# Equal CO2 and H2 over TiO2: which way does the oxygen potential move?

## Starting point

I seal equal amounts of CO2 and H2 in a vessel with TiO2 at 1300 K and let the gas reach equilibrium. The question is how the oxygen pressure responds when I change one condition: total pressure, feed, oxygen exchange with the solid, or temperature. For each change I first predict the sign and size from a slope, then solve the full equation.

My premises are:

- The gases are ideal, and the standard pressure is $p^0=$ 100 kPa.
- The balances contain CO2, H2, CO and H2O. Methane and solid carbon are excluded, and free O2 is left out of the oxygen balance.
- Except where I add an oxygen term, the solid exchanges no oxygen with the gas.

Two reactions carry the argument:

$$\mathrm{CO_2+H_2\rightleftharpoons CO+H_2O}\quad(K),\qquad \mathrm{H_2O\rightleftharpoons H_2+\tfrac12 O_2}\quad(K_d).$$

For the numbers I use a model gas with temperature-independent reaction enthalpies and entropies. For the first reaction I assume 33 kJ/mol and 30 J/(mol K); for the second, 250 kJ/mol and 57 J/(mol K). With $K=\exp[-(\Delta H-T\Delta S)/RT]$, and likewise for $K_d$, the model gives $K=$ 1.74 and $K_d=$ 8.56 × 10⁻⁸ at 1300 K. All numerical responses below belong to this model.

## The result I will perturb

Let the feed be $c$ of CO2 and $h$ of H2, and let $x$ be the amount converted. Then CO and H2O are each present in the amount $x$, with $c-x$ of CO2 and $h-x$ of H2 left. The total amount and total pressure cancel from the first mass-action law:

$$x^2=K(h-x)(c-x).$$

The physical root lies between 0 and the smaller of $h$ and $c$. It is unique, because $x^2/[(h-x)(c-x)]$ rises from zero without bound over that interval. The second mass-action law then gives

$$\frac{p_{\mathrm{O_2}}}{p^0}=\left(K_d\,\frac{x}{h-x}\right)^2 .$$

The ratio $r=x/(h-x)=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ is a better variable than $x$. The first law says that $p_{\mathrm{CO}}/p_{\mathrm{CO_2}}=K/r$. Hence $x=hr/(1+r)$ from the hydrogen balance and $x=cK/(K+r)$ from the carbon balance. Equating them, with $s=c/h$, gives

$$s=\frac{r(K+r)}{K(1+r)},\qquad r=\frac{K(s-1)+\sqrt{K^2(s-1)^2+4sK}}{2}.$$

At $s=1$ this collapses to $r=\sqrt K$, so

$$\frac{p_{\mathrm{O_2}}}{p^0}=K\,K_d^2 .$$

I can read this symmetrically. Adding the two reactions gives $\mathrm{CO_2\rightleftharpoons CO+\tfrac12O_2}$, whose constant is $KK_d$. The equal-feed oxygen pressure is therefore $p^0$ times the product of the two dissociation constants, one for H2O and one for CO2.

For the model, $p_{\mathrm{O_2}}/p^0=$ 1.28 × 10⁻¹⁴. I define the oxygen potential per mole of O2, relative to O2 at $p^0$ and the same temperature, as

$$\Delta\mu=RT\ln(p_{\mathrm{O_2}}/p^0).$$

Its starting value is −346 kJ/mol. A fraction 0.569 of each feed gas has been converted.

## Change 1: ten times the total pressure

**Reasoning.** My first impulse might be to multiply every partial pressure by ten, including that of O2. That would violate the water equilibrium: $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ would stay fixed while $p_{\mathrm{O_2}}$ rose. The first reaction has two gas molecules on each side, so compression leaves $x$ alone. The ratio $r$ stays, and with it $p_{\mathrm{O_2}}$. I predict no response.

**Calculation.** Neither $K$, $K_d$ nor $s$ contains the total pressure, so the factor in $p_{\mathrm{O_2}}$ is 1. An inert diluent, or a larger feed at the same $s$, gives the same answer.

This zero rests on leaving free O2 out of the balance, so I check what that costs. Let $n$ be the amount of each feed gas. At total pressure $p$ the free O2 amounts to $2n\,p_{\mathrm{O_2}}/p$ to first order. It removes $4n\,p_{\mathrm{O_2}}/p$ of oxygen atoms from the other four gases. The slope derived under Change 3 turns this into a shift of $\ln p_{\mathrm{O_2}}$ by −2.08 × 10⁻¹³ at $p=$ 100 kPa. At ten times that pressure the shift is ten times smaller in magnitude.

## Change 2: twice the CO2, then twice the H2

**Reasoning.** Extra CO2 drives the first reaction to the right. It makes H2O and consumes H2, so $r$ and $p_{\mathrm{O_2}}$ must rise. For the size I differentiate the relation between $s$ and $r$:

$$\frac{d\ln s}{d\ln r}=\frac{1}{1+r}+\frac{r}{K+r}>0 .$$

The positive sign confirms the direction at every feed ratio. At equal feed, $r=\sqrt K$, both terms equal $1/(1+\sqrt K)$. Since $p_{\mathrm{O_2}}$ goes as $r^2$,

$$\left.\frac{d\ln p_{\mathrm{O_2}}}{d\ln s}\right|_{s=1}=1+\sqrt K .$$

For $K=1$ the exponent is 2. Here $K$ is larger than 1, so the response is steeper, with exponent 2.32. Carrying this slope over a doubling predicts a factor of 4.99.

**Calculation.** The quadratic at $s=2$ gives $r=$ 2.93, compared with 1.32 at the start. The oxygen pressure rises by a factor of 4.93, and the potential by 17.2 kJ/mol.

Now I restore the CO2 and double the H2 instead, so $s=1/2$. I need no new solution. Replacing $r$ by $K/r$ in the relation for $s$ gives

$$\frac{(K/r)(K+K/r)}{K(1+K/r)}=\frac{K(1+r)}{r(K+r)}=\frac1s .$$

Thus $r(s)\,r(1/s)=K$. Exchanging the two feed amounts reflects $\ln p_{\mathrm{O_2}}$ about its equal-feed value. Doubling H2 therefore multiplies $p_{\mathrm{O_2}}$ by 0.203, exactly the reciprocal of the factor for doubling CO2. The mirror holds for any $K$, even though the two gases play different parts in the formula for $p_{\mathrm{O_2}}$.

## Change 3: the oxide gives oxygen to the gas

**Reasoning.** Suppose the TiO2 releases an amount $y$ of oxygen atoms into the gas. The released oxygen turns H2 into H2O and CO into CO2. Both changes are oxidising, so $p_{\mathrm{O_2}}$ rises. The reduction of the solid works against the reducing power of its own atmosphere.

For the size I need a new balance, because the amounts of H2O and CO are no longer equal. Counting oxygen atoms gives $n_{\mathrm{H_2O}}-n_{\mathrm{CO}}=y$, or

$$y=\frac{h\,r}{1+r}-\frac{c\,K}{K+r}.$$

For $h=c=n$, differentiation at $r=\sqrt K$ yields

$$\frac{dy}{d\ln r}=\frac{2n\sqrt K}{(1+\sqrt K)^2},\qquad
\frac{d\ln p_{\mathrm{O_2}}}{d(y/n)}=\frac{(1+\sqrt K)^2}{\sqrt K}=\sqrt K+\frac1{\sqrt K}+2 .$$

The last expression has its minimum, 4, at $K=1$. The equal-feed gas is thus most resistant to added oxygen when the first reaction has no preferred side. In the model the slope is 4.08. For a release of $y/n=$ 0.05, I predict a factor of 1.23.

**Calculation.** With $w$ the amount of H2O divided by $n$, and $y$ now also measured in units of $n$, the full equation is

$$w(w-y)=K(1-w)(1-w+y).$$

Its root is $w=$ 0.594, and $p_{\mathrm{O_2}}$ rises by a factor of 1.23. If the solid takes up the same amount of oxygen instead, the factor is the reciprocal, 0.815. This follows because $r\to K/r$ changes the sign of $y$ at equal feed.

To see the buffering, I put the same released oxygen into an amount $2n$ of inert gas at 100 kPa, with all of it present as O2. Its partial pressure would be 1.23 kPa. In the CO2–H2 gas it is 1.56 × 10⁻¹² kPa, because H2 and CO bind the oxygen.

## Change 4: a hotter furnace

**Reasoning.** I return to equal feed without oxygen exchange and raise the temperature by 50 K. Both $K$ and $K_d$ belong to endothermic reactions in this model, so both rise, and $p_{\mathrm{O_2}}=p^0KK_d^2$ rises with them. The van 't Hoff equation gives

$$\frac{d\ln p_{\mathrm{O_2}}}{dT}=\frac{\Delta H_b}{RT^2},\qquad \Delta H_b=2\Delta H_d+\Delta H_s ,$$

where $d$ marks the dissociation of water and $s$ the reaction of CO2 with H2. The combined enthalpy is 533 kJ/mol. Extending the initial slope over the whole step predicts a factor of 6.66.

**Calculation.** With constant enthalpies the integration is exact:

$$\frac{p_{\mathrm{O_2}}(T_2)}{p_{\mathrm{O_2}}(T_1)}=\exp\!\left[\frac{\Delta H_b}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

The factor is 6.21. A vessel of fixed volume and one of fixed pressure give the same result, since Change 1 removed the total pressure from the problem.

The potential tells a different story. From $\Delta\mu=-\Delta H_b+T\Delta S_b$, with $\Delta S_b=2\Delta S_d+\Delta S_s$, the shift is $\Delta S_b(T_2-T_1)=$ 7.20 kJ/mol. Compared with doubling the CO2, heating raises the oxygen *pressure* more but the oxygen *potential* less. The factor $T$ in $RT\ln(p_{\mathrm{O_2}}/p^0)$ causes this: the logarithm is negative, and a higher $T$ multiplies it. I must therefore say which quantity I mean before ranking the two changes.

## Change 5: hotter, but with the oxygen pressure held

**Reasoning.** Heating raised $p_{\mathrm{O_2}}$, so I must compensate with a more reducing feed: less CO2 per H2. At the new temperature the feed slope is $1+\sqrt{K(T_2)}$, and I have to remove the logarithm of the factor from Change 4. The slope predicts

$$s\approx\exp\!\left[-\frac{\ln(p_{\mathrm{O_2}}(T_2)/p_{\mathrm{O_2}}(T_1))}{1+\sqrt{K(T_2)}}\right],$$

which is 0.467.

**Calculation.** No root search is needed. The required ratio is $r_*=\sqrt{p_{\mathrm{O_2}}(T_1)/p^0}\,/K_d(T_2)$. Inserting it in the relation for $s$ at the new $K$ gives $c/h=$ 0.462. I would feed 2.16 parts of H2 to one part of CO2.

Compensating the heating with the feed means moving down the hotter curve from $c/h=1$ until it meets the starting pressure. The plot shows $p_{\mathrm{O_2}}$, relative to its starting value, against the feed ratio at 1300 K and 1350 K, without oxygen exchange with the solid. The hotter curve lies above the other throughout and reaches the starting pressure at $c/h=$ 0.462, marked by the vertical line.

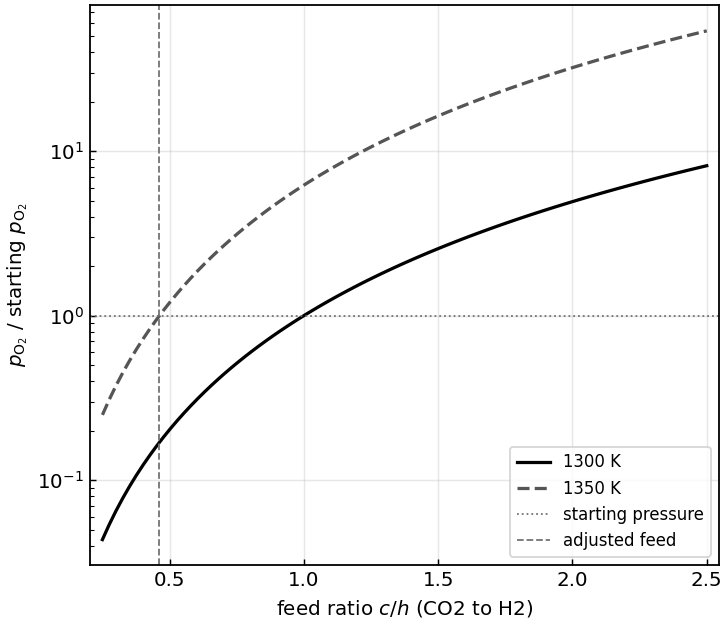

The oxygen pressure is now the original one, but the potential is not. It changes by $R(T_2-T_1)\ln(p_{\mathrm{O_2}}/p^0)=$ −13.3 kJ/mol.

## What a model of the oxide does with these shifts

To translate the gas into a response of the solid, I take a model of TiO2 whose dominant charged defects are doubly charged oxygen vacancies and electrons:

$$\mathrm{O_O^\times\rightleftharpoons V_O^{\bullet\bullet}+2e'+\tfrac12O_2}.$$

For dilute defects, $K_v=[\mathrm V][e]^2(p_{\mathrm{O_2}}/p^0)^{1/2}$. Charge neutrality requires $[e]=2[\mathrm V]$, so

$$[\mathrm V]=\left(\frac{K_v}{4}\right)^{1/3}\left(\frac{p_{\mathrm{O_2}}}{p^0}\right)^{-1/6}.$$

At fixed temperature, more CO2 means fewer vacancies and more H2 means more of them. The sixth root softens both responses.

Heating sets up a contest. It favours vacancy formation through $K_v$, but the buffer also raises $p_{\mathrm{O_2}}$, which suppresses vacancies. With a constant vacancy-reaction enthalpy $\Delta H_v$, the two effects combine to

$$\frac{d\ln[\mathrm V]}{dT}=\frac{2\Delta H_v-\Delta H_b}{6RT^2}.$$

The vacancies increase on heating if $\Delta H_v>\Delta H_b/2$, and decrease if the inequality is reversed. I assume $\Delta H_v=$ 450 kJ/mol, which lies above the threshold of 266 kJ/mol, so the prediction is an increase. For the full step the factor is 1.23. With the oxygen pressure held as in Change 5 the opposing term disappears, and the factor becomes 1.67.

## Summary of the responses

Each row starts again from equal feed at 1300 K. The vacancy column uses the defect model above.

| Change | Factor in $p_{\mathrm{O_2}}$ | Shift of $\Delta\mu$ in kJ/mol | Factor in $[\mathrm V]$ |
|---|---:|---:|---:|
| total pressure times 10 | 1 | 0 | 1 |
| CO2 doubled | 4.93 | 17.2 | 0.766 |
| H2 doubled | 0.203 | −17.2 | 1.30 |
| oxygen added, $y/n=$ 0.05 | 1.23 | 2.21 | 0.967 |
| temperature raised by 50 K | 6.21 | 7.20 | 1.23 |
| same heating, feed adjusted | 1 | −13.3 | 1.67 |